Retention of a floating gate: does the whole gate voltage fall across the tunnel oxide?

1. The law and its premises

Cell: an EEPROM floating gate storing electrons, all terminals grounded. A small tunnel window of area S and oxide thickness d faces an n⁺ drain. Fields, voltages and stored charge are written as magnitudes.

Symbols
- Q: stored charge; C_T: total capacitance of the gate when every electrode is metallic
- E: oxide field in the window
- F = Q/(C_T d): stored charge expressed as a field
- J = a E² exp(−B/E): Fowler-Nordheim current density, with a and B constant

Premises kept throughout: zero flat-band voltage, no charge in the oxide, uniform field in the window, no other leakage path, and an oxide drop above the barrier height, so that the tunnel barrier stays triangular.

Charge balance: dQ/dt = −SJ, hence

dF/dt = −(K/B) E² exp(−B/E), with K = a B S/(C_T d).

The assumption enters here: the drain is treated as a metal, so the gate voltage is V = Ed, and therefore E = F. Then

d(1/F)/dt = (K/B) exp(−B/F)
d[exp(B/F)]/dt = K

F(t) = B/ln[exp(B/F₀) + K t].   (1)

Now drop the metallic drain and keep everything else.

2. The drain takes a share of the voltage

Electrons on the gate repel electrons from the drain surface. Model: uniform donor density N, fully ionised; depletion approximation; no inversion layer. The floating gate itself stays an equipotential.

Gauss's law at the oxide interface gives the depletion width

W = ε_ox E/(qN).

The field in the drain falls linearly to zero over W. Its integral is the voltage lost there:

ψ = qN W²/(2ε_s) = ε_ox² E²/(2qε_s N).

So V = Ed + ψ.

Split the capacitance: C_w = ε_ox S/d for the window, C_R = C_T − C_w for all the rest, with C_R constant. The charge facing the window is ε_ox S E = C_w d E. The charge facing everything else is C_R V. Adding them,

Q = C_R (Ed + ψ) + C_w d E.

Divide by C_T d:

F = E + gE², with g = r ε_ox²/(2qε_s N d) and r = C_R/C_T.   (2)

The assumption E = F is the case g = 0.

3. First correction

Solve (2) for the positive root and invert it:

1/E = [1 + √(1 + 4gF)]/(2F) = 1/F + g − g²F + …

Multiply by B. The first correction to the exponent does not depend on the field:

B/E ≈ B/F + δ, with δ = gB = r ε_ox² B/(2qε_s N d).   (3)

The prefactor changes too: E² ≈ F²(1 − 2gF). Its relative change 2gF equals 2δF/B, which is smaller than δ by the factor 2F/B. For F ≪ B the leading correction is therefore the exponential factor:

dF/dt ≈ −(K/B) e^(−δ) F² exp(−B/F).

This is the old equation with K replaced by K e^(−δ). Hence

F(t) ≈ B/ln[exp(B/F₀) + e^(−δ) K t].   (4)

Reading of (4)
- The form of the law survives. Time is stretched by e^δ at every charge level.
- F₀ is fixed by the initial charge: F₀ = Q₀/(C_T d). It is not the initial oxide field, which is lower.
- δ need not be small. The expansion needs gF ≪ 1 and a small next term.
- Next term: at fixed δ, the rate gains a further factor 1 + (δ − 2)δF/B, from −2gF in the prefactor and +g²BF in the exponent.

4. What the small window does

Let C_T = m C_w. Then r = 1 − 1/m and K = aB/(m ε_ox).

- m = 1: r = 0 and δ = 0. The window holds all the charge, and Gauss's law fixes E from Q whatever the drain does.
- m ≫ 1: r → 1. The rest of the capacitance fixes V, and the drain drop is taken from the oxide. The correction reaches its largest value for given d, N, B and permittivities.

A small window in a large total capacitance thus slows the discharge through K, but does not suppress the depletion correction.

5. Size in a model EEPROM cell

Given: d = 8 nm, m = 20, F₀ = 0.6 V/nm, storage time t₁ = 3 × 10⁸ s.

Assumed parameters of the model: a = 10⁻⁶ A/V², B = 25 V/nm, N = 10²⁰ cm⁻³, relative permittivities 4 (oxide) and 12 (drain), barrier height 3.2 eV.

At the start, the root of (2) gives
- oxide field: 0.585 V/nm
- depletion width: 1.29 nm
- drain drop: ψ = 0.126 V, or 2.7 % of the oxide drop

From (3), δ = 1.09 and e^δ = 2.99. A drop of this size changes the discharge time by that factor because g is multiplied by the large field B.

To check (4), integrate the depletion model without expanding. Put y = B/E and differentiate (2):

(1 + 2δ/y) dy/dt = K e^(−y)

e^y − e^(y₀) + 2δ[Ei(y) − Ei(y₀)] = K t.   (5)

Here Ei is the exponential integral, with dEi/dy = e^y/y, and y₀ is B divided by the initial oxide field.

Let F₁ be the charge level that (1) predicts at t₁.

Model | charge lost at t₁ | time to reach F₁
Metallic drain, (1) | 17.8 % | 3 × 10⁸ s
First correction, (4) | 16.0 % | 8.96 × 10⁸ s
Full depletion model, (5) | 16.0 % | 9.13 × 10⁸ s

At F₁ the oxide drop in the depletion model is 3.86 V. This exceeds the barrier height in volts, so the triangular-barrier premise holds over the whole range of the table.

6. Why the time shifts more than the charge

Once e^(−δ)Kt ≫ exp(B/F₀), the logarithm in (4) is ln(Kt) − δ. To first order in δF/B, the remaining charge rises by the fraction δF/B. At F₁ this is 2.2 %. The time to a fixed charge level is instead multiplied by e^δ.

The plot below shows the remaining charge F/F₀ against storage time for the three models, with F₀ = 0.6 V/nm, d = 8 nm, m = 20 and N = 10²⁰ cm⁻³ held fixed. The two depletion curves nearly coincide and lie only slightly above the metallic one, yet the full model reaches the marked level F₁ later by a factor of 3.04.

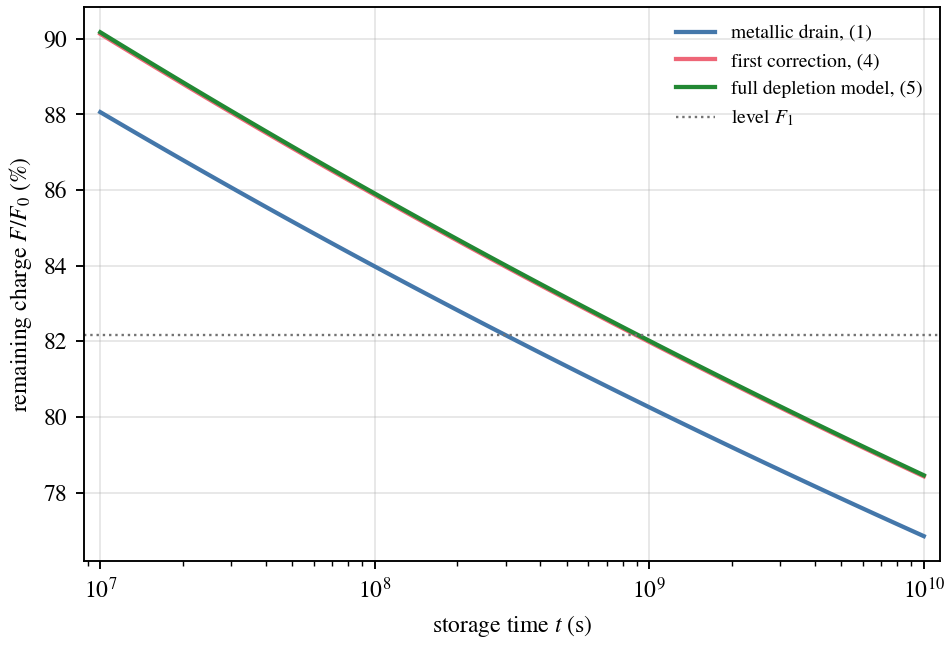

Doping dependence: δ ∝ 1/N. Halving N doubles δ and squares the stretch factor, as long as the conditions of section 3 still hold.

Conclusion for this model cell: the metallic-drain assumption shifts the remaining charge by a few percent, but underestimates the time to a given loss by a factor of 3.04.